## Slowing of oxidation by silicon emitted into the wafer

An oxidizing silicon surface builds most of the atoms it consumes into the oxide and injects a small share into the crystal as self-interstitials. If these interstitials hinder the reaction, the oxide slows its own growth. The problems below derive the resulting rate law, its early and late forms and the oxide thickness, and then apply them to a rapid thermal oxidation.

**Conventions.** Silicon fills $x>0$, with the interface at $x=0$. $R(t)$ is the number of silicon atoms built into the oxide per area and time. For each of them, $\nu$ atoms are emitted into the silicon. $C(x,t)$ is the interstitial concentration in excess of its equilibrium value, and $D$ is the interstitial diffusivity. The complementary error function is $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-q^2}dq$.

**Premises.** The rate follows $R=R_0\,[1-C(0,t)/C_s]$, where $R_0$, $C_s$, $\nu$ and $D$ are positive constants. A constant $R_0$ means that oxidant transport through the oxide does not limit the reaction. All emitted atoms stay in the silicon and diffuse without recombining or clustering. The silicon is a half-space with $C=0$ at $t=0$, and the interface is treated as fixed. Solutions are sought among bounded functions.

### Problem 1. The interface condition and its natural scales

Write the diffusion problem for $C$ and bring it to a form without parameters.

**Solution.** Diffusion in the silicon and the balance of emitted atoms at the interface give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad -D\frac{\partial C}{\partial x}\Big|_{x=0}=\nu R=\nu R_0\left[1-\frac{C(0,t)}{C_s}\right].$$

The combination $k=\nu R_0/C_s$ is a velocity, because $R_0$ is a number per area and time and $C_s$ a number per volume. Together with $D$ it forms a length and a time,

$$\ell=\frac{D}{k},\qquad t_0=\frac{D}{k^2}=\frac{D\,C_s^2}{\nu^2R_0^2}.$$

Set $u=C/C_s$, $\xi=x/\ell$ and $\tau=t/t_0$. The diffusion equation becomes $u_\tau=u_{\xi\xi}$, since $Dt_0/\ell^2=1$. Dividing the interface condition by $kC_s=\nu R_0$ gives

$$-u_\xi(0,\tau)=1-u(0,\tau)=r(\tau),\qquad r=\frac{R}{R_0},\qquad u(\xi,0)=0.$$

The relative rate $r$ is therefore also the scaled flux into the silicon. It depends on the four constants through one variable,

$$\tau=\left(\frac{\nu R_0}{C_s}\right)^2\frac{t}{D}.$$

### Problem 2. Surface concentration caused by a given flux

Express $u(0,\tau)$ through the earlier values of $r$, and obtain an equation for $r$ alone.

**Solution.** Consider the function

$$G(\xi,\tau)=\frac{1}{\sqrt{\pi\tau}}\,e^{-\xi^2/4\tau}.$$

It satisfies $G_\tau=G_{\xi\xi}$, its integral over $\xi>0$ is 1, and for $\tau\to0$ it is concentrated at $\xi=0$. It describes one unit of interstitials released at the surface at time zero. A flux $r$ releases the amount $r(s)\,ds$ during $ds$, so superposition gives

$$u(\xi,\tau)=\int_0^\tau r(s)\,G(\xi,\tau-s)\,ds.$$

To confirm that this carries the required flux, differentiate at $\xi>0$ and write $s'=\tau-s$:

$$-u_\xi=\int_0^\tau r(\tau-s')\,\frac{\xi}{2\sqrt\pi\,s'^{3/2}}\,e^{-\xi^2/4s'}ds'=\frac{2}{\sqrt\pi}\int_{\xi/2\sqrt\tau}^{\infty}r\!\left(\tau-\frac{\xi^2}{4q^2}\right)e^{-q^2}dq .$$

The second form follows from $s'=\xi^2/4q^2$. For $\xi\to0$ and continuous, bounded $r$ it tends to $r(\tau)$, as required.

At the surface $G(0,\tau-s)=1/\sqrt{\pi(\tau-s)}$. With $r=1-u(0,\tau)$ the rate obeys

$$r(\tau)=1-\frac{1}{\sqrt\pi}\int_0^\tau\frac{r(s)}{\sqrt{\tau-s}}\,ds .$$

The present rate is lowered by all earlier oxidation, with a weight that fades as the inverse square root of the elapsed time.

### Problem 3. The rate law

Solve the integral equation.

**Solution.** Let $\hat r(p)=\int_0^\infty e^{-p\tau}r(\tau)\,d\tau$ with $p>1$. The integral is a convolution with $1/\sqrt{\pi\tau}$, whose transform is $1/\sqrt p$. Hence

$$\hat r=\frac1p-\frac{\hat r}{\sqrt p}\quad\Longrightarrow\quad \hat r=\frac{1}{\sqrt p\,(\sqrt p+1)} .$$

To identify the original function, take $f(\tau)=e^\tau\operatorname{erfc}\sqrt\tau$. It has $f(0)=1$, and differentiation gives

$$f'(\tau)=f(\tau)-\frac{1}{\sqrt{\pi\tau}} .$$

Because $f\le e^\tau$, its transform exists for $p>1$. Transforming the differential equation yields

$$p\hat f-1=\hat f-\frac1{\sqrt p}\quad\Longrightarrow\quad \hat f=\frac{\sqrt p-1}{\sqrt p\,(p-1)}=\frac{1}{\sqrt p\,(\sqrt p+1)} .$$

The transforms agree for every $p>1$, and continuous functions with equal transforms are equal. Therefore

$$\boxed{\,R(t)=R_0\,e^{\tau}\operatorname{erfc}\sqrt{\tau},\qquad \tau=\left(\frac{\nu R_0}{C_s}\right)^2\frac tD\,}$$

### Problem 4. The interstitial profile

Show that the concentration belonging to this rate is

$$\frac{C}{C_s}=u=\operatorname{erfc}\frac{\xi}{2\sqrt\tau}-e^{\xi+\tau}\operatorname{erfc}\eta,\qquad \eta=\frac{\xi}{2\sqrt\tau}+\sqrt\tau ,$$

and bound the excess at a given depth.

**Solution.** The identity $\eta^2=\xi^2/4\tau+\xi+\tau$ turns $e^{\xi+\tau}e^{-\eta^2}$ into $e^{-\xi^2/4\tau}$. In the first derivative two Gaussian terms then cancel:

$$u_\xi=-e^{\xi+\tau}\operatorname{erfc}\eta .$$

A further derivative in $\xi$, and separately the derivative in $\tau$, both lead to

$$u_{\xi\xi}=u_\tau=-e^{\xi+\tau}\operatorname{erfc}\eta+\frac{e^{-\xi^2/4\tau}}{\sqrt{\pi\tau}} ,$$

so the diffusion equation holds. At $\xi=0$,

$$-u_\xi(0,\tau)=e^\tau\operatorname{erfc}\sqrt\tau=1-u(0,\tau),$$

which is the interface condition and reproduces the rate law. For $\tau\to0$ at fixed $\xi>0$ both error-function arguments grow without limit, and $u\to0$.

The bound $\operatorname{erfc}\eta\le e^{-\eta^2}$ for $\eta\ge0$ shows that the second term of $u$ is at most $e^{-\xi^2/4\tau}$. Hence $u\to0$ deep in the silicon. Since $u_\xi<0$, the excess is positive and falls with depth. The subtracted term is positive, which gives

$$0<C(x,t)<C_s\operatorname{erfc}\frac{x}{2\sqrt{Dt}} .$$

This bound contains neither $\nu$ nor $R_0$.

### Problem 5. Early and late rates

Find how $r$ departs from 1 at the start, and prove its late form with a bound on the error.

**Solution.** For small $\tau$, $\operatorname{erfc}\sqrt\tau=1-2\sqrt{\tau/\pi}+O(\tau^{3/2})$ and $e^\tau=1+\tau+O(\tau^2)$. Their product is

$$r=1-2\sqrt{\frac{\tau}{\pi}}+\tau+O(\tau^{3/2}) .$$

The slope at $\tau=0$ is infinite: the slowing begins as the square root of time.

For the late form, shift the variable in the definition of the error function by $\sqrt\tau$:

$$r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2y\sqrt\tau}\,dy .$$

The integrand falls as $\tau$ increases, so $r$ decreases steadily. With $z=2y\sqrt\tau$,

$$r=\frac{1}{\sqrt{\pi\tau}}\int_0^\infty e^{-z}\,e^{-z^2/4\tau}\,dz .$$

The second exponential lies between $1-z^2/4\tau$ and 1, and $\int_0^\infty z^2e^{-z}dz=2$. Thus

$$1-\frac{1}{2\tau}<\sqrt{\pi\tau}\;r<1 .$$

The product tends to 1, which proves

$$R\simeq\frac{R_0}{\sqrt{\pi\tau}}=\frac{C_s}{\nu}\sqrt{\frac{D}{\pi t}}\qquad(\tau\to\infty).$$

The reaction constant $R_0$ has dropped out. At late times the surface concentration approaches $C_s$, and the oxide grows as fast as diffusion removes the emitted atoms.

The relative rate bends away from its initial value 1 and approaches the late form from below, as the plot of $r$ against $\tau$ on logarithmic axes shows. At small $\tau$ the late form fails, since it rises above the initial rate. In these scaled variables the full law is a single curve for all values of $\nu$, $R_0$, $C_s$ and $D$.

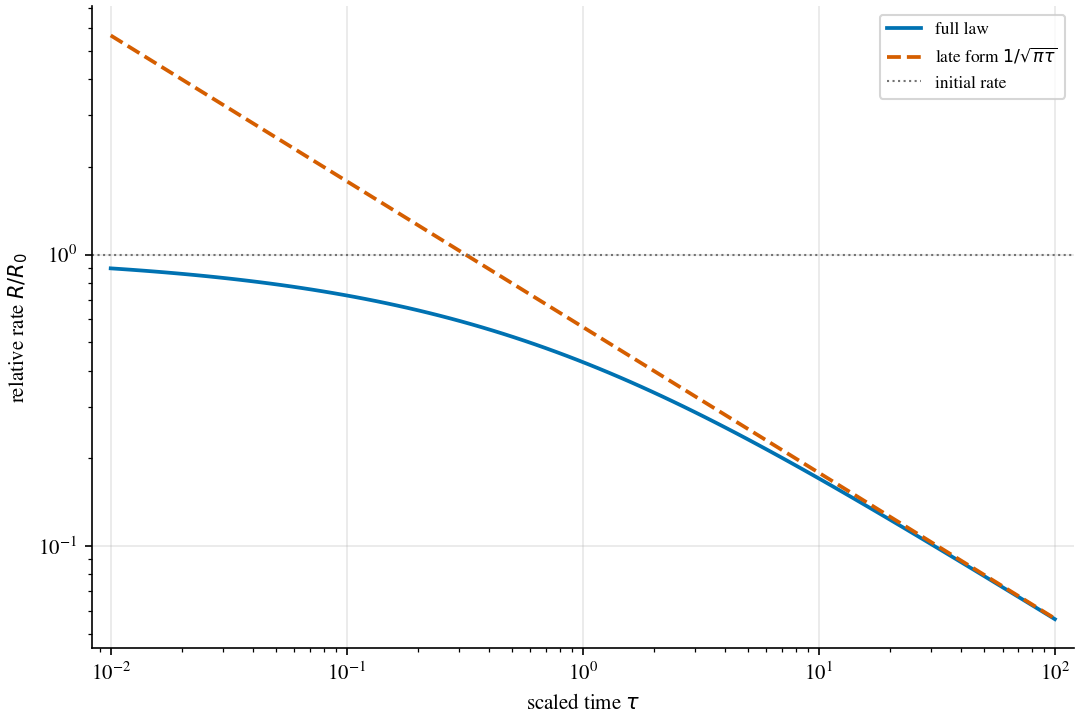

### Problem 6. Oxide thickness and the linear-parabolic law

Let the oxide contain $N_{ox}$ silicon atoms per volume, and let $X$ be the thickness grown since $t=0$. Find $X(t)$ and compare it with the linear-parabolic law $X^2+AX=Bt$, where $A,B>0$.

**Solution.** The thickness obeys $dX/dt=R/N_{ox}=V_0r$ with $V_0=R_0/N_{ox}$. The differential equation of Problem 3 says $r=r'+1/\sqrt{\pi\tau}$, which integrates at once:

$$X=V_0t_0\left[e^\tau\operatorname{erfc}\sqrt\tau-1+2\sqrt{\frac\tau\pi}\right].$$

At early times, integration of the series for $r$ gives

$$X=V_0t\left[1-\frac43\sqrt{\frac{t}{\pi t_0}}+O\!\left(\frac t{t_0}\right)\right].$$

The linear-parabolic law, solved for the root that starts at zero, reads

$$X=\frac A2\left[\sqrt{1+\frac{4Bt}{A^2}}-1\right]=\frac BA\,t-\frac{B^2}{A^3}\,t^2+\dots$$

With equal initial rates, $V_0=B/A$, the thickness deficit $V_0t-X$ starts as $t^{3/2}$ under emission and as $t^2$ under the linear-parabolic law. The emission deficit is thus the larger one at sufficiently early times, whatever the positive value of $A$.

At late times the square-root term dominates, and

$$\frac{X^2}{t}\to B_e=\frac{4V_0^2t_0}{\pi}=\frac{4D}{\pi}\left(\frac{C_s}{\nu N_{ox}}\right)^2 .$$

Growth becomes parabolic although the premises contain no transport limit in the oxide. A late parabola by itself therefore does not show that oxidant diffusion controls the growth.

The formula for $X$ contains two constants, $V_0$ and $t_0$. The early growth gives $V_0$ and the late growth gives $V_0^2t_0$, so a sufficiently precise thickness record that spans both regimes fixes the two constants. In contrast, $\nu$, $C_s$ and $D$ enter $t_0$ in the combination $DC_s^2/\nu^2$ and cannot be separated without further data.

### Problem 7. When the interface counts as fixed

Let the silicon contain $N_{Si}$ atoms per volume. Compare the recession $a(t)$ of the interface with the diffusion length $\sqrt{Dt}$.

**Solution.** Each atom built into the oxide removes $1+\nu$ atoms from the crystal, so

$$a=\frac{1+\nu}{N_{Si}}\int_0^tR\,dt'=\frac{(1+\nu)N_{ox}X}{N_{Si}} .$$

Since $r\le1$, the bracket in the formula for $X$ is at most $2\sqrt{\tau/\pi}$. Using $R_0\sqrt{t_0}=C_s\sqrt D/\nu$,

$$\frac{a}{\sqrt{Dt}}\le\frac{2}{\sqrt\pi}\,\frac{(1+\nu)\,C_s}{\nu N_{Si}} .$$

The right side does not depend on time. The interface is effectively fixed in the sense that this number is much smaller than 1: the recession then stays a small part of the diffusion length throughout the oxidation.

### Problem 8. Rapid thermal oxidation for seconds

A silicon wafer is held at 1100 °C from $t=0$ on. The model constants at this temperature are assumed: initial growth rate $V_0=$ 1 nm/s, $N_{ox}=$ 2.3 × 10²² cm⁻³, $N_{Si}=$ 5 × 10²² cm⁻³, $\nu=$ 0.01, $C_s=$ 2 × 10¹⁷ cm⁻³ and $D=$ 10⁻⁸ cm²/s. The wafer thickness is assumed to be 0.07 cm. Find the rate and the thickness after 1, 3 and 10 s, test the geometric premises, and determine what doubling $R_0$ would gain.

**Solution.** The unhindered rate is $R_0=N_{ox}V_0=$ 2.30 × 10¹⁵ cm⁻² s⁻¹. It gives $k=$ 1.15 × 10⁻⁴ cm/s, and hence

- a time scale $t_0=D/k^2=$ 0.756 s,
- a length scale $\ell=D/k=$ 870 nm.

The rate has fallen to half of $R_0$ when $e^\tau\operatorname{erfc}\sqrt\tau=1/2$. The root is $\tau=$ 0.591, which corresponds to 0.447 s.

The table lists the full law, its late form and the thickness. The last column is the thickness $V_0t$ that would grow without slowing.

| $t$ (s) | $\tau$ | $R/R_0$ | $1/\sqrt{\pi\tau}$ | $X$ (nm) | $V_0t$ (nm) |
|---|---|---|---|---|---|
| 1 | 1.32 | 0.390 | 0.491 | 0.520 | 1 |
| 3 | 3.97 | 0.256 | 0.283 | 1.14 | 3 |
| 10 | 13.2 | 0.150 | 0.155 | 2.46 | 10 |

The late form exceeds the full law by 26 % at the first time and by 3.5 % at the last. The late parabolic constant is $B_e=$ 0.963 nm²/s.

**Geometric premises.** At 10 s the diffusion length is 3160 nm and the recession is 1.14 nm. Their ratio is 3.6 × 10⁻⁴, below the bound of Problem 7, which is 4.6 × 10⁻⁴. The fixed interface is consistent with the assumed constants. At one tenth of the wafer thickness, Problem 4 bounds the excess by 3.2 × 10⁻⁵⁵ times $C_s$, so the emitted atoms remain near the front surface and the half-space premise is consistent as well.

**Doubling $R_0$.** With the other constants unchanged, $V_0$ doubles and $t_0$ falls to one quarter. The thickness at 10 s becomes 2.75 nm instead of 2.46 nm, a factor of 1.12. Twice the reaction constant gives far less than twice the oxide, because the late growth is set by $C_s\sqrt D/\nu$. These figures belong to the model with its assumed constants.